# Off-stoichiometry isotherm and homogeneity range from a two-site cell

## 1. Premises and conventions

- AB is a model metal nitride of the kind of TiN. A is the metal, B is nitrogen.
- The crystal has $M$ cells. Each cell has one A site and one B site.
- A site holds its own species or is empty. The defects are the neutral vacancies $V_A$ and $V_B$. They do not interact, and antisites and interstitials are left out.
- $M$ is large and free to change. Surface terms are left out.
- The chemical potentials $\mu_A$ and $\mu_B$ are counted from two references: pure solid A, and a B reservoir at fixed temperature and pressure.
- $g_0$ is the free energy of a perfect cell, counted from the references. $g_A$ is the free energy needed to take an A atom from its site to the reference of A. $g_B$ is the same for B. All three are Gibbs free energies at the pressure of the crystal.
- $c_A$ is the empty fraction of A sites, $c_B$ that of B sites. The excess of A per cell is

$$\delta=\frac{N_A-N_B}{M}=(1-c_A)-(1-c_B)=c_B-c_A .$$

Numbers: the temperature is 1500 K, so $kT$ = 0.129 eV. The assumed free energies are $g_0$ = −0.6 eV, $g_A$ = 1.1 eV and $g_B$ = 0.9 eV.

## 2. Four states

Define

$$a=e^{-(g_A+\mu_A)/kT},\qquad b=e^{-(g_B+\mu_B)/kT}.$$

A cell with $n_A$ atoms of A, $n_B$ atoms of B and free energy $G$ has the weight $e^{-(G-\mu_An_A-\mu_Bn_B)/kT}$. Let $w_0=e^{-(g_0-\mu_A-\mu_B)/kT}$ be the weight of the perfect cell. The four weights are then $w_0$, $w_0a$, $w_0b$ and $w_0ab$, with the sum

$$\xi=w_0(1+a)(1+b).$$

The sum factorises, so the two sites are independent:

$$c_A=\frac{a}{1+a},\qquad c_B=\frac{b}{1+b}.$$

**Free number of cells.** The grand potential of $M$ cells is $-MkT\ln\xi$. At equilibrium it is stationary in $M$, which requires $\xi=1$. With $1-c_A=1/(1+a)$ and $1-c_B=1/(1+b)$ this reads

$$\mu_A+\mu_B=g_0+kT\ln[(1-c_A)(1-c_B)].$$

**Mass action.** Since $\xi=1$, each weight is a probability. The empty cell contains no atoms, so its weight does not depend on $\mu_A$ or $\mu_B$. Its probability is also $c_Ac_B$, because the sites are independent. Hence

$$c_Ac_B=K=e^{-g_S/kT},\qquad g_S=g_0+g_A+g_B .$$

This holds in the cell model without an assumption of small $c_A$ or $c_B$. Here $g_S$ = 1.40 eV, $K$ = 1.98 × 10⁻⁵ and $\sqrt K$ = 0.00445.

**One point in numbers.** At $\mu_A$ = −0.2 eV the four probabilities are:

| State | A minus B atoms | Probability | Value |
|---|---|---|---|
| perfect | 0 | $(1-c_A)(1-c_B)$ | 0.978 |
| $V_A$ | −1 | $c_A(1-c_B)$ | 9.26 × 10⁻⁴ |
| $V_B$ | +1 | $(1-c_A)c_B$ | 0.0209 |
| both empty | 0 | $c_Ac_B$ | 1.98 × 10⁻⁵ |

The difference of the third and second lines is $\delta$ = 0.01997.

## 3. Isotherm in closed form

Let $u=\tfrac12\ln(c_B/c_A)$. Mass action gives

$$c_A=\sqrt K\,e^{-u},\qquad c_B=\sqrt K\,e^{u},\qquad \boxed{\delta=2\sqrt K\,\sinh u}.$$

From $a=c_A/(1-c_A)$ follows $\mu_A=-g_A+kT\ln[(1-c_A)/c_A]$. Insert $c_A$ and use $-kT\ln\sqrt K=g_S/2$:

$$\mu_A=\mu^*+kT\left[u+\ln(1-\sqrt K\,e^{-u})\right],\qquad \mu^*=\frac{g_0+g_B-g_A}{2}.$$

The same steps for B give

$$\mu_B=g_0-\mu^*+kT\left[-u+\ln(1-\sqrt K\,e^{u})\right].$$

The two concentrations are equal at $u=0$, where $\mu_A=\mu^*+kT\ln(1-\sqrt K)$. For the model $\mu^*$ = −0.400 eV, and equality occurs at $\mu_A$ = −0.4006 eV.

## 4. The general dilute statement

For $a\ll1$ and $b\ll1$ the occupation formulas become Boltzmann factors, $c_A=a$ and $c_B=b$, and $\xi=1$ becomes $\mu_A+\mu_B=g_0$. Then $c_Ac_B=K$ again, and

$$\delta_{\rm dil}=2\sqrt K\,\sinh\frac{\mu_A-\mu^*}{kT}.$$

Here $\mu^*$ is the value of $\mu_A$ at which the two dilute concentrations are equal.

**Comparison at the same $\mu_A$.** In the cell model $c_B=K/c_A=K(1+a)/a$, so

$$\delta=\frac Ka+K-\frac{a}{1+a}.$$

The dilute law is $\delta_{\rm dil}=K/a-a$. Subtract:

$$\delta-\delta_{\rm dil}=K+\frac{a^2}{1+a}>0 .$$

At a given $\mu_A$ the dilute law therefore gives too small an excess of A for this cell. At $\mu_A$ = −0.2 eV it gives 0.01995, against 0.01997 from the four states.

**Limit.** Hold $v=(\mu_A-\mu^*)/kT$ fixed and let $K\to0$. Then $a=\sqrt K\,e^{-v}\to0$. The difference is of order $K$, while $\delta_{\rm dil}$ is of order $\sqrt K$ for $v\ne0$. Hence $\delta/\sqrt K\to2\sinh v$, which is the general statement.

## 5. Slope of the isotherm

**Dilute law.** Differentiate $\delta_{\rm dil}$ and use $\cosh^2v=1+\sinh^2v$:

$$\frac{d\mu_A}{d\delta}=\frac{kT}{2\sqrt K\cosh v}=\frac{kT}{\sqrt{\delta^2+(2\sqrt K)^2}}.$$

The slope is largest at $\delta=0$, with the value $kT/(2\sqrt K)$.

**Cell.** Differentiating the closed form gives

$$\frac{d\mu_A}{du}=\frac{kT}{1-c_A},\qquad \frac{d\mu_B}{du}=-\frac{kT}{1-c_B},\qquad \frac{d\delta}{du}=c_A+c_B=\sqrt{\delta^2+(2\sqrt K)^2}.$$

The first two combine to the Gibbs–Duhem relation $(1-c_A)\,d\mu_A+(1-c_B)\,d\mu_B=0$. The first and third give

$$\boxed{(1-c_A)\frac{d\mu_A}{d\delta}=\frac{kT}{\sqrt{\delta^2+(2\sqrt K)^2}}},\qquad c_A=\frac{\sqrt{\delta^2+(2\sqrt K)^2}-\delta}{2}.$$

The slope weighted with the occupation of the A sites thus obeys the dilute formula at every composition of the cell model. It is largest at stoichiometry.

**Unweighted slope.** At $\delta=0$ it is

$$\left.\frac{d\mu_A}{d\delta}\right|_{0}=\frac{kT}{2\sqrt K(1-\sqrt K)} .$$

In numbers this is 14.60 eV, against 14.53 eV from the dilute law.

To find its maximum, minimise $f=(1-c_A)(c_A+K/c_A)$:

$$\frac{df}{dc_A}=1-\frac{K}{c_A^2}-2c_A=0\quad\Rightarrow\quad c_m^2(1-2c_m)=K .$$

The function $c^2(1-2c)$ rises from 0 to $1/27$ on $0<c<1/3$. For $K<1/27$ there is thus one root $c_m$ below $1/3$. There $df/dc_A$ changes from negative to positive, so among compositions with $c_A<1/3$ the slope is largest at

$$\delta_m=\frac K{c_m}-c_m=-2c_m^2,\qquad \left.\frac{d\mu_A}{d\delta}\right|_{m}=\frac{kT}{2c_m(1-c_m)^2}.$$

The peak lies on the A-poor side, at $\delta_m$ = −3.99 × 10⁻⁵. For $K\to0$ the root obeys $c_m/\sqrt K\to1$. Then $\delta_m/\sqrt K\to0$, and the peak value divided by $kT/(2\sqrt K)$ tends to 1.

## 6. Homogeneity range

Take pure A and the B reservoir as the two competitors, and no other phase. AB is stable against both while $\mu_A\le0$ and $\mu_B\le0$. By the derivatives above, $\mu_A$ rises and $\mu_B$ falls with $\delta$, so each condition sets one end of the range.

**A-rich end, $\mu_A=0$.** Let $a_+=e^{-g_A/kT}$. Then

$$\delta_+=\frac K{a_+}+K-\frac{a_+}{1+a_+}.$$

**B-rich end, $\mu_B=0$.** Let $b_-=e^{-g_B/kT}$. Exchange of A and B gives

$$\delta_-=-\left(\frac K{b_-}+K-\frac{b_-}{1+b_-}\right).$$

The phase width is $W=\delta_+-\delta_-$.

| Point | $c_A$ | $c_B$ | $\delta$ | $y$ in AB$_y$ | $\mu_A$ (eV) | $\mu_B$ (eV) |
|---|---|---|---|---|---|---|
| A-rich end | 2.01 × 10⁻⁴ | 0.0982 | 0.0980 | 0.902 | 0 | −0.613 |
| stoichiometry | 0.00445 | 0.00445 | 0 | 1 | −0.401 | −0.201 |
| B-rich end | 0.0209 | 9.46 × 10⁻⁴ | −0.0200 | 1.02 | −0.603 | 0 |

Here $y=(1-c_B)/(1-c_A)$ is the ratio of B to A atoms.

**Dilute width.** With $\mu_A+\mu_B=g_0$ the window is $g_0\le\mu_A\le0$. Its two ends give

$$W_{\rm dil}=2\sqrt K\left[\sinh\frac{-\mu^*}{kT}-\sinh\frac{g_0-\mu^*}{kT}\right]=\frac K{a_+}-a_++\frac K{b_-}-b_- .$$

Subtract this from the width of the cell model:

$$\boxed{W-W_{\rm dil}=\left(K+\frac{a_+^2}{1+a_+}\right)+\left(K+\frac{b_-^2}{1+b_-}\right)} .$$

The vacancy that is abundant at an end enters $W$ through $K/a_+$ or $K/b_-$, and these terms cancel in the difference. In numbers $W$ = 0.11797 and $W_{\rm dil}$ = 0.11793; the difference is 4.05 × 10⁻⁵.

The cancellation at the B-rich end includes a shift of the window. In the cell model this end lies at $\mu_A=g_0+kT\ln[(1-c_A)(1-c_B)]$, which is 2.85 meV below the dilute end $g_0$.

**Where the window is spent.** Consider $|\delta|\le2\sqrt K$, which means $|u|\le u_1$ with $\sinh u_1=1$. Across this interval $\mu_A$ changes by

$$\Delta\mu_A=kT\left[2u_1+\ln\frac{1-\sqrt K\,e^{-u_1}}{1-\sqrt K\,e^{u_1}}\right],$$

which is 0.229 eV. The interval has the width $4\sqrt K$ = 0.0178. It takes more than a third of the window of $\mu_A$, but less than a fifth of the homogeneity range.

Both chemical potentials change steeply near $\delta=0$ and flatten towards the ends of the range, where $\mu_B$ reaches zero on the B-rich side and $\mu_A$ on the A-rich side. The curves show $\mu_A$ and $\mu_B$ of the cell model against $\delta$ at 1500 K, with $g_0$ = −0.6 eV, $g_A$ = 1.1 eV and $g_B$ = 0.9 eV held fixed.

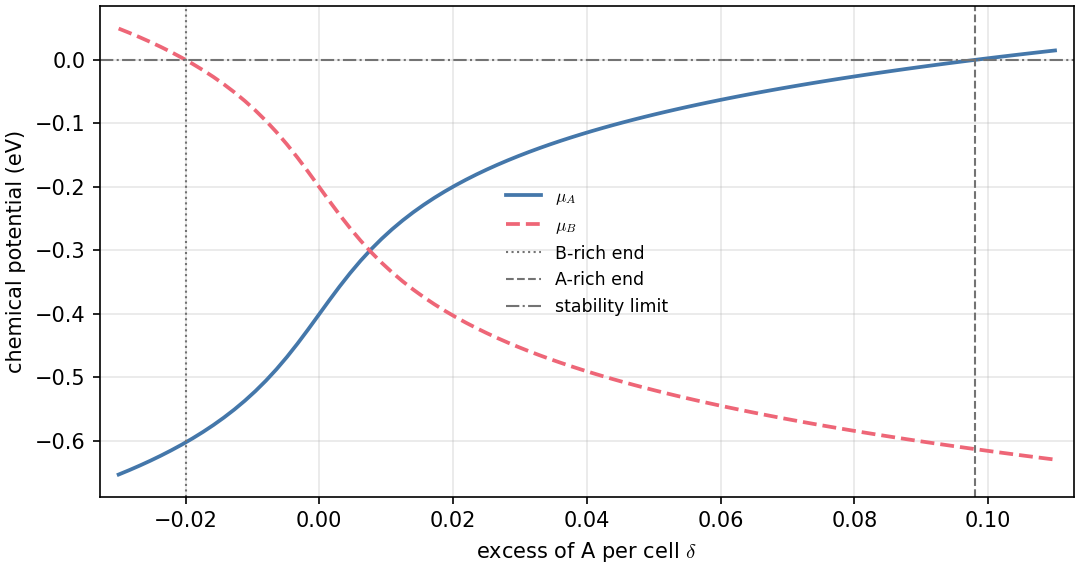

## 7. Problems

**Problem 1.** A sample of the model nitride has the composition AB$_y$ with $y$ = 0.95 at 1500 K. Find both chemical potentials.

*Solution.* Insert $c_A=K/c_B$ into $1-c_B=y(1-c_A)$ and multiply by $c_B$:

$$c_B^2-(1-y)c_B-yK=0,\qquad c_B=\frac{1-y+\sqrt{(1-y)^2+4yK}}2 .$$

The positive root is taken because $c_B>0$. It gives $c_B$ = 0.0504 and $c_A$ = 3.93 × 10⁻⁴. Then $\mu_A=-g_A+kT\ln[(1-c_A)/c_A]$ = −0.0863 eV, and $\xi=1$ gives $\mu_B$ = −0.520 eV. Both are negative, so the sample lies inside the homogeneity range.

**Problem 2.** Keep the three assumed free energies and lower the temperature to 1200 K. How do the width and the slope at stoichiometry change?

*Solution.* Recompute $K$, $a_+$ and $b_-$ with the new $kT$. The width falls from 0.118 to 0.0627. The slope $kT/[2\sqrt K(1-\sqrt K)]$ rises from 14.6 eV to 45.1 eV. The fall of $\sqrt K$ outweighs the fall of $kT$.

**Problem 3.** At which composition is $-d\mu_B/d\delta$ largest, among compositions with $c_B<1/3$ and for $K<1/27$?

*Solution.* From the derivatives in $u$,

$$-\frac{d\mu_B}{d\delta}=\frac{kT}{(1-c_B)(c_A+c_B)} .$$

This is the slope of $\mu_A$ with A and B exchanged. The exchange reverses the sign of $\delta$, so the peak is at $\delta=+2c_m^2$, on the A-rich side. The slopes of $\mu_A$ and $-\mu_B$ peak on opposite sides of stoichiometry, at equal distance from it.

**Problem 4.** When is the homogeneity range symmetric about $\delta=0$?

*Solution.* For $g_A=g_B$ one has $a_+=b_-$, and the end formulas give $\delta_-=-\delta_+$. Conversely, $K/x+K-x/(1+x)$ falls strictly with $x>0$, so $\delta_-=-\delta_+$ requires $a_+=b_-$ and thus $g_A=g_B$. With the two references used here, equal removal energies are the condition for a symmetric range.